# Reciprocity of nuclear stopping: Sb in Si and Si in Sb

Let $S_{12}$ be the nuclear stopping cross-section of a moving atom 1 on a resting atom 2, and $S_{21}$ that of a moving atom 2 on a resting atom 1. If both pairs interact through the same central potential and approach at the same relative speed $v$, then

$$\frac{S_{12}(v)}{S_{21}(v)}=\frac{M_1}{M_2}.$$

A stopping cross-section for Sb ions in Si therefore fixes the one for Si ions in Sb at the same speed. The derivation follows the momentum that passes between the atoms: it is the same in both cases, but it is received by a target of different mass.

## Premises and conventions

1. The motion is classical and non-relativistic. Each collision involves two atoms, of masses $M_1$ and $M_2$.
2. The force comes from a potential $V(r)$ that depends on the separation $r$ alone and vanishes as $r\to\infty$. The same $V(r)$ applies whichever atom is moving.
3. The collision is elastic: no energy goes into electronic excitation. The atoms separate again afterwards.
4. The target atom is at rest before the collision, so the relative speed $v$ equals the projectile's laboratory speed.
5. The first index names the projectile and the second the target. With impact parameter $b$ and energy $T$ transferred to the target,

$$S_{12}(v)=\int T_{12}\,d\sigma=2\pi\int_0^\infty T_{12}(b)\,b\,db .$$

6. This integral is finite and non-zero.

$S$ has the dimension of energy times area. It is a quantity per target atom.

## Step 1: both collisions have the same relative motion

Call the projectile mass $M_p$ and the target mass $M_t$, with positions $\mathbf r_p$ and $\mathbf r_t$. Let $\mathbf r=\mathbf r_p-\mathbf r_t$. Newton's equations are

$$M_p\ddot{\mathbf r}_p=-\nabla V(r),\qquad M_t\ddot{\mathbf r}_t=+\nabla V(r),$$

where the gradient is taken with respect to $\mathbf r$. Dividing each equation by its mass and subtracting gives

$$\mu\,\ddot{\mathbf r}=-\nabla V(r),\qquad \mu=\frac{M_pM_t}{M_p+M_t}.$$

The reduced mass $\mu$ is unchanged when $M_p$ and $M_t$ are exchanged. The potential is the same by premise 2, and the initial conditions are the same $v$ and $b$. The relative trajectory is therefore the same in both experiments, and so is the deflection angle $\theta(b)$ of the relative velocity.

## Step 2: the momentum transfer is the same

Adding Newton's equations shows that the centre of mass moves at a constant velocity $\mathbf V_c$. The projectile momentum can be written as

$$M_p\dot{\mathbf r}_p=M_p\mathbf V_c+\mu\dot{\mathbf r}.$$

The first term is constant, so the projectile momentum changes by $\mu\,\Delta\dot{\mathbf r}$. The target receives the opposite change.

The energy of relative motion is conserved and $V$ vanishes at both ends of the trajectory. The relative speed is therefore $v$ before and after the collision. Two vectors of length $v$ at an angle $\theta$ differ by a vector of length $2v\sin(\theta/2)$. The momentum given to the target has magnitude

$$q(b)=2\mu v\sin\frac{\theta(b)}{2}.$$

Every quantity on the right is common to both experiments, so $q(b)$ is common too.

## Step 3: the recoil energy contains the target mass

The target starts at rest. After the collision its momentum is $q$, and its kinetic energy is

$$T_{pt}(b)=\frac{q(b)^2}{2M_t}=\frac{2\mu^2v^2}{M_t}\sin^2\frac{\theta(b)}{2}.$$

Because the collision is elastic, this is also the energy lost by the projectile. At equal $v$ and equal $b$,

$$T_{12}=\frac{q^2}{2M_2},\qquad T_{21}=\frac{q^2}{2M_1},\qquad \frac{T_{12}}{T_{21}}=\frac{M_1}{M_2}.$$

The heavier projectile loses more energy because it gives the same momentum to a lighter target.

## Step 4: integrate over impact parameters

Define the symmetric quantity

$$K(v)=2\pi\int_0^\infty\frac{q(b)^2}{2}\,b\,db
=4\pi\mu^2v^2\int_0^\infty\sin^2\frac{\theta(b)}{2}\,b\,db .$$

The target mass is a constant in the integral for $S$, so

$$S_{12}(v)=\frac{K(v)}{M_2},\qquad S_{21}(v)=\frac{K(v)}{M_1}.$$

Division gives

$$\boxed{\frac{S_{12}(v)}{S_{21}(v)}=\frac{M_1}{M_2}}$$

The form of $V(r)$ has not been used. It determines $K(v)$, which cancels.

## Using the result with ion energies

Implant conditions are specified by energy, whereas the result compares equal speeds. Let $E_1=M_1v^2/2$ and $E_2=M_2v^2/2$. Equal speed means

$$\frac{E_1}{M_1}=\frac{E_2}{M_2}.$$

With the energy as argument, the conversion rule is

$$S_{21}(E)=\frac{M_2}{M_1}\,S_{12}\!\left(\frac{M_1}{M_2}E\right).$$

To obtain the value for projectile 2 at energy $E$, read the curve for projectile 1 at energy $(M_1/M_2)E$, then multiply by $M_2/M_1$.

Since $E_1/E_2$ also equals $M_1/M_2$, the result has an equivalent form:

$$\frac{S_{12}(E_1)}{E_1}=\frac{S_{21}(E_2)}{E_2}.$$

At equal speed, the fractional energy loss per unit areal density of target atoms is the same for both pairs.

For the energy loss per path length, consider a target with $n_t$ atoms per volume at random positions. A thin layer $dx$ presents $n_t\,dx$ atoms per area, so the mean loss is $n_tS_{pt}\,dx$. The ratio of the two losses per path length at equal speed is therefore $(n_2/n_1)(M_1/M_2)$. The atomic densities must be included when stopping powers are compared.

### What changes at equal energy

A repulsive power-law potential $V=C_s/r^s$ with $s>1$ shows why the speed must be matched. Define a length $B_s$ by

$$\frac{C_s}{B_s^{\,s}}=\frac{\mu v^2}{2}.$$

Measure lengths in $B_s$ and times in $B_s/v$. With $\boldsymbol\rho=\mathbf r/B_s$, the equation of relative motion becomes

$$\boldsymbol\rho''=\frac{s}{2}\,\frac{\boldsymbol\rho}{\rho^{\,s+2}},$$

with initial speed 1 and impact parameter $b/B_s$. The angle $\theta$ is thus a function of $b/B_s$ alone. At large $b$, the transverse impulse along a nearly straight path is proportional to $b^{-s}$, so the integral for $K$ converges when $s>1$. It is proportional to $B_s^2$, and $B_s^2\propto v^{-4/s}$. Hence

$$K(v)\propto v^{\,2-4/s}.$$

At equal laboratory energy the squared speeds are in the ratio $v_1^2/v_2^2=M_2/M_1$. This gives

$$\frac{S_{12}(E)}{S_{21}(E)}=\frac{M_1}{M_2}\left(\frac{M_2}{M_1}\right)^{1-2/s}=\left(\frac{M_1}{M_2}\right)^{2/s}.$$

For $s=4$ the equal-energy ratio is $\sqrt{M_1/M_2}$, while the equal-speed ratio remains $M_1/M_2$. For $s=2$ the two ratios coincide, because $K$ then does not depend on $v$.

The equal-energy ratio falls as $s$ increases and crosses the constant equal-speed ratio at $s=2$. Both ratios $S_{12}/S_{21}$ are plotted against the exponent $s$ of the power-law potential, with the mass ratio held at $M_1/M_2=$ 4.34, the value for Sb as atom 1 and Si as atom 2.

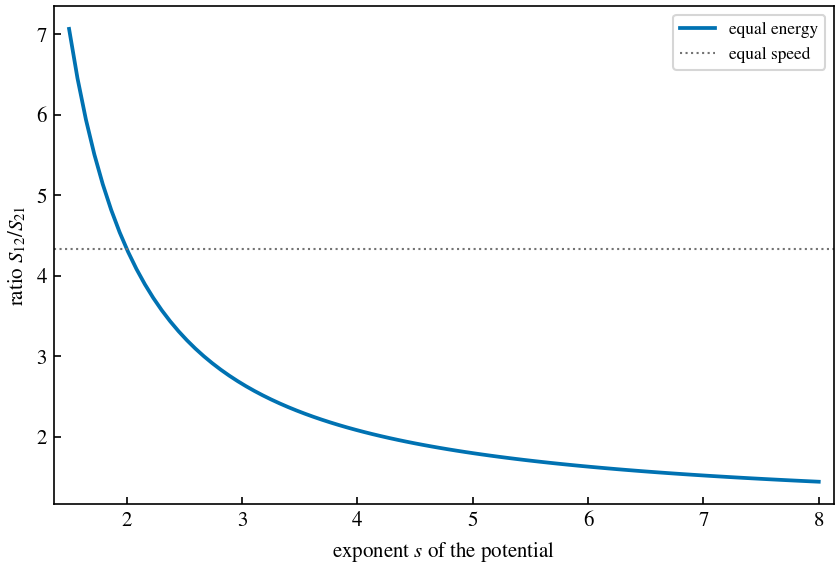

## Numerical illustration: Sb in Si versus Si in Sb

Let atom 1 be Sb, with $M_1=$ 121.76 amu, and atom 2 be Si, with $M_2=$ 28.085 amu. The Sb projectile has energy $E_1=$ 100 keV. For both pairs take the model potential $V(r)=C/r^2$ with an assumed strength $C=$ 500 eV Å². The cross-sections below are results of this model.

**Deflection angle.** Let $\varphi$ be the polar angle of $\mathbf r$ and $u=1/r$. Angular momentum conservation gives $r^2\dot\varphi=bv$, hence $\dot r=-bv\,du/d\varphi$. Energy conservation then becomes

$$\left(\frac{du}{d\varphi}\right)^2+\left(1+\frac{B^2}{b^2}\right)u^2=\frac1{b^2},\qquad B^2=\frac{2C}{\mu v^2}.$$

The trajectory that starts at $u=0$ for $\varphi=0$ is

$$u=\frac{\sin(\kappa\varphi)}{b\kappa},\qquad \kappa=\sqrt{1+\frac{B^2}{b^2}}.$$

It returns to $u=0$ at $\varphi=\pi/\kappa$. The deflection is

$$\theta=\pi-\frac{\pi}{\kappa}=\pi\left(1-\frac{b}{\sqrt{b^2+B^2}}\right).$$

**Cross-section.** Put $y=\theta/\pi$. Solving for $b$ and differentiating gives

$$b^2=B^2\frac{(1-y)^2}{y(2-y)},\qquad b\,db=-B^2\frac{1-y}{y^2(2-y)^2}\,dy.$$

As $b$ runs from 0 to $\infty$, $y$ runs from 1 to 0. The integral in $K$ is therefore $B^2J$, with

$$J=\int_0^1\sin^2\!\left(\frac{\pi y}{2}\right)\frac{1-y}{y^2(2-y)^2}\,dy .$$

The rational factor is the derivative of $-1/[2y(2-y)]$. Integration by parts gives

$$J=-\frac12+\frac{\pi}{4}\int_0^1\frac{\sin\pi y}{y(2-y)}\,dy .$$

Use $1/[y(2-y)]=\tfrac12[1/y+1/(2-y)]$, and substitute $t=2-y$ in the second part. With the sine integral $\mathrm{Si}(x)=\int_0^x(\sin t/t)\,dt$,

$$J=-\frac12+\frac{\pi}{8}\left[2\,\mathrm{Si}(\pi)-\mathrm{Si}(2\pi)\right],$$

which has the value 0.3976. Inserting $B^2$ into $K=4\pi\mu^2v^2B^2J$ yields $K=8\pi\mu CJ$, and thus

$$S_{12}=8\pi CJ\,\frac{M_1}{M_1+M_2},\qquad
S_{21}=8\pi CJ\,\frac{M_2}{M_1+M_2}.$$

**Values at equal speed.** The common speed is 3.98 × 10⁵ m/s, and the common length $B$ is 0.163 Å. The maximum recoil energy follows from Step 3 with $\theta=\pi$: $T_{\max}=2\mu^2v^2/M_t$.

| Quantity | Sb in Si | Si in Sb |
|---|---:|---:|
| Projectile energy (keV) | 100 | 23.1 |
| Maximum recoil energy (keV) | 60.9 | 14.1 |
| $S$ (eV cm²) | 4.06 × 10⁻¹³ | 9.36 × 10⁻¹⁴ |
| $S/E$ (cm²) | 4.06 × 10⁻¹⁸ | 4.06 × 10⁻¹⁸ |

The ratio of the stopping cross-sections is

$$\frac{S_{\mathrm{Sb\,in\,Si}}}{S_{\mathrm{Si\,in\,Sb}}}=\frac{M_{\mathrm{Sb}}}{M_{\mathrm{Si}}},$$

with the value 4.34. The assumed strength $C$ sets both cross-sections but cancels from this ratio.